# Transition-layer correction to trap density from a capacitance transient

## Result

A Schottky diode on n-type material holds donors of uniform density $N_d$ and electron traps of uniform density $N_t\ll N_d$. A filling pulse reduces the depletion width from $W$ to $W_p$. After the return to reverse bias, the capacitance transient has the relative amplitude

$$
s\equiv\frac{|\Delta C|}{C}=\frac{N_t}{2N_d}\,\frac{(W-L)^2-(W_p-L)^2}{W^2},\qquad
L=\sqrt{\frac{2\varepsilon\,(E_F-E_t)}{q^2N_d}} .
$$

The length $L$ is the thickness of the transition layer, the part of the depletion region next to its edge in which the traps stay filled. It has the same value at both biases, because it depends on $N_d$, $\varepsilon$ and $E_F-E_t$ but not on the bias. The trap density follows as

$$
N_t=2N_d\,s\,\frac{W^2}{(W-W_p)(W+W_p-2L)} .
$$

Setting $L=0$ gives an apparent density $N_{app}$ that is too low:

$$
\frac{N_{app}}{N_t}=1-\frac{2L}{W+W_p}.
$$

These formulas hold for $W>W_p\ge L$.

## Conventions and premises

- The coordinate $x$ runs from the metal contact ($x=0$) into the semiconductor, $q>0$ is the elementary charge, and $\varepsilon$ is the full permittivity.
- $E_F-E_t$ is taken in the neutral bulk. It is positive when the trap level lies below the Fermi level.
- $C$ and $W$ belong to the final steady state at reverse bias, $W_p$ to the steady state reached during the pulse. $C(0)$ is the capacitance just after the return to reverse bias, before emission starts, and $\Delta C=C(0)-C$.
- The traps are donor-like: neutral when filled, with charge $+q$ when empty. They exchange electrons with the conduction band alone.
- The donors are fully ionised, there is no polarisation charge in the volume, and the depletion approximation is used.
- The electron quasi-Fermi level is flat from the bulk to the point where the trap level crosses it. Trap occupancy is a step at this crossing.
- The capacitance test signal is too fast for the traps to follow.

## Model diode and readings

The setting is a model n-type AlGaN layer with $N_d$ = 5 × 10¹⁶ cm$^{-3}$ and a trap 0.9 eV below the conduction band, at 400 K. The relative permittivity 10 and the effective mass 0.2 $m_e$ are assumed. The readings are made up. Both runs use the same pulse level, at which the steady capacitance per area is 5.5 × 10⁻⁴ F/m².

| Run | $C/A$ at reverse bias (F/m²) | $s$ | $W$ (nm) | $W_p$ (nm) |
|---|---|---|---|---|
| 1 | 2.5 × 10⁻⁴ | 0.01 | 354 | 161 |
| 2 | 1.8 × 10⁻⁴ | 0.0136 | 492 | 161 |

The widths follow from $W=\varepsilon A/C$, which is proved below.

## Wrong attempt

**This attempt is wrong. Its answer must not be used.**

1. At reverse bias the depletion region extends from $0$ to $W$, so all traps with $x<W$ are empty in the final state.
2. During the pulse it extends from $0$ to $W_p$, so the traps with $W_p<x<W$ are filled.
3. The transient comes from the emptying of the traps between $W_p$ and $W$. To first order in $N_t/N_d$ this gives

$$
s=\frac{N_t}{2N_d}\left(1-\frac{W_p^2}{W^2}\right)\qquad\text{(wrong)} .
$$

4. Run 1 then yields $N_t$ = 1.26 × 10¹⁵ cm$^{-3}$ **(wrong)**.

## Symptom

The same formula applied to run 2 yields 1.52 × 10¹⁵ cm$^{-3}$, which is 1.21 times the value from run 1. Nothing but the reverse bias has changed, and the trap density was taken as uniform. The two answers contradict that premise.

An energy check at the depletion edge locates the cause. At $x=W$ the bands have their bulk position, so the trap level lies $E_F-E_t$ = 0.754 eV below the Fermi level. The Fermi function, with a degeneracy factor of one, gives an empty fraction of 3.2 × 10⁻¹⁰ there. The traps at the edge are filled.

## Faulty line

The fault is in line 1: "all traps with $x<W$ are empty". The edge $W$ marks where the conduction band has lost its free electrons. A deep trap empties where its own level rises above the Fermi level, and this needs an additional upward band bending of $E_F-E_t$. Line 3 repeats the fault at $W_p$: it treats the traps between $W_p-L$ and $W_p$ as empty during the pulse.

## Mended derivation

**Band bending.** Let $U(x)$ be the rise of the electron potential energy above its bulk value. Poisson's equation reads $U''=q\rho/\varepsilon$, with $U(W)=U'(W)=0$. Its solution is

$$
U(x)=\frac{q}{\varepsilon}\int_x^W (x'-x)\,\rho(x')\,dx' .
$$

**Transition layer.** Next to the edge the traps are filled and neutral, so $\rho=qN_d$ and

$$
U(x)=\frac{q^2N_d}{2\varepsilon}(W-x)^2 .
$$

The trap level meets the Fermi level where $U(x)=E_F-E_t$, that is, at $W-x=L$ with the $L$ stated above. Since $\rho>0$, $U$ falls steadily from the contact to the edge, so there is one crossing. Traps with $x<W-L$ are empty; traps with $W-L<x<W$ stay filled. The same argument for the pulse puts the crossing at $W_p-L$.

**Capacitance.** Let the edge move by $\delta W$ while the trap charge is frozen. The charge changes by $qN_dA\,\delta W$ and the voltage by $qN_dW\,\delta W/\varepsilon$. Their ratio is $C=\varepsilon A/W$.

**Balance at fixed bias.** If the traps are empty from $0$ to $y$ and the depletion edge is at $w$, the band bending at the contact is

$$
U(0)=\frac{q}{\varepsilon}\int_0^w x\,\rho\,dx=\frac{q^2}{2\varepsilon}\left(N_dw^2+N_ty^2\right).
$$

Just after the pulse the occupancy is still that of the pulse, so $y=W_p-L$, and the edge is at some $W_0$. In the final state $y=W-L$ and the edge is at $W$. The bias, and with it $U(0)$, is the same in both states:

$$
N_dW_0^2+N_t(W_p-L)^2=N_dW^2+N_t(W-L)^2 .
$$

With the abbreviation

$$
f=\frac{(W-L)^2-(W_p-L)^2}{W^2}
$$

this becomes $W_0^2/W^2=1+(N_t/N_d)f$. Therefore

$$
\frac{C(0)}{C}=\frac{W}{W_0}=\left(1+\frac{N_t}{N_d}f\right)^{-1/2}.
$$

Since $f>0$, the capacitance starts below its final value and rises as the traps emit. Expansion to first order in $N_t/N_d$ gives $\Delta C/C=-N_tf/(2N_d)$, whose magnitude is the stated result.

**Form without expansion.** With $s=1-C(0)/C$, the same balance can be solved for the density directly:

$$
N_t=\frac{N_d}{f}\left[\frac{1}{(1-s)^2}-1\right].
$$

**Ratio of the two answers.** The difference of squares factorises:

$$
(W-L)^2-(W_p-L)^2=(W-W_p)(W+W_p-2L).
$$

The wrong formula has $(W-W_p)(W+W_p)$ in its place. For the same reading $s$, division gives $N_{app}/N_t=1-2L/(W+W_p)$. This ratio increases with $W$, which explains the symptom: a higher reverse bias raises the apparent density of a uniform trap.

**Pulse with $W_p<L$.** The band bending is then smaller than $E_F-E_t$ even at the contact, so the pulse fills every trap. The emptied region during the pulse has $y=0$, and the term $(W_p-L)^2$ is replaced by zero.

## Size of the error in the setting

The Fermi level in the bulk follows from Boltzmann statistics for a parabolic band:

$$
E_c-E_F=k_BT\ln\frac{N_c}{N_d},\qquad N_c=2\left(\frac{m^*k_BT}{2\pi\hbar^2}\right)^{3/2}.
$$

This gives $E_c-E_F$ = 0.146 eV. Subtraction from the trap depth of 0.9 eV leaves $E_F-E_t$ = 0.754 eV, and the transition layer is $L$ = 129 nm thick. The condition $W_p\ge L$ is met.

| Quantity | Run 1 | Run 2 |
|---|---|---|
| $N_{app}$, wrong (cm$^{-3}$) | 1.26 × 10¹⁵ | 1.52 × 10¹⁵ |
| $N_t$, corrected (cm$^{-3}$) | 2.53 × 10¹⁵ | 2.52 × 10¹⁵ |
| $1-2L/(W+W_p)$ | 0.499 | 0.605 |

The corrected densities of the two runs differ by 0.29 %. In run 1 the slip makes the trap density too low by 50.1 %; the corrected density is 2.00 times the wrong one. In run 2 the shortfall is 39.5 %.

The form without expansion gives 2.57 × 10¹⁵ cm$^{-3}$ for run 1, which is 1.5 % above the first-order value. The first-order expansion therefore causes a much smaller error here than the omission of $L$.

The plot below shows the apparent density $N_{app}$ against $W$ for a uniform trap density equal to the corrected value of run 1, with $W_p$ = 161 nm and $L$ = 129 nm held fixed. The apparent density rises with $W$ but stays below the true density over the whole range. The curve is matched to run 1 and also passes close to the wrong value of run 2, while the corrected values of both runs lie near the horizontal line.

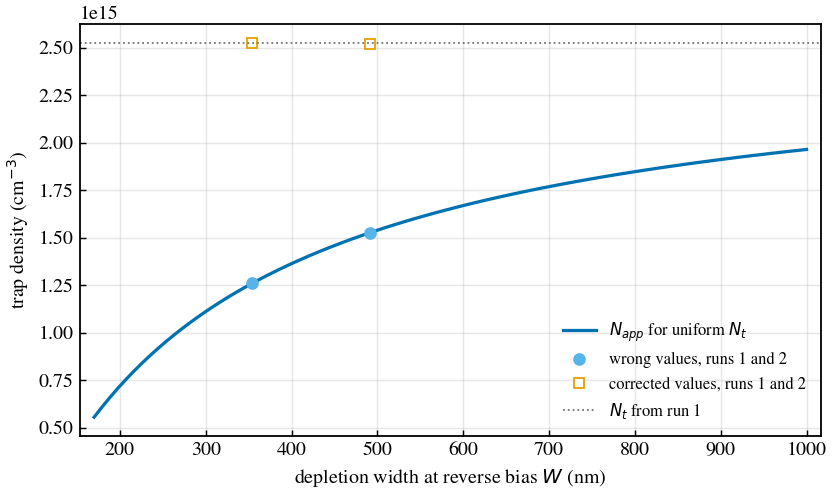

## Check without the trap energy

Let $S=W+W_p$. The ratio formula can be written as

$$
N_{app}\,S=N_t\,(S-2L).
$$

A plot of $N_{app}S$ against $S$ is a straight line with slope $N_t$ and intercept $2L$ on the $S$ axis. Two runs fix both unknowns:

$$
N_t=\frac{N_{app,2}S_2-N_{app,1}S_1}{S_2-S_1},\qquad
L=\frac{S_1}{2}\left(1-\frac{N_{app,1}}{N_t}\right).
$$

The readings give $N_t$ = 2.51 × 10¹⁵ cm$^{-3}$ and $L$ = 128 nm. The latter corresponds to $E_F-E_t=q^2N_dL^2/(2\varepsilon)$ = 0.741 eV. The density differs by 0.84 % from the corrected value of run 1, and the layer thickness by 0.84 % from the value found from the trap depth, so the wrong densities of the two runs themselves contain the missing layer.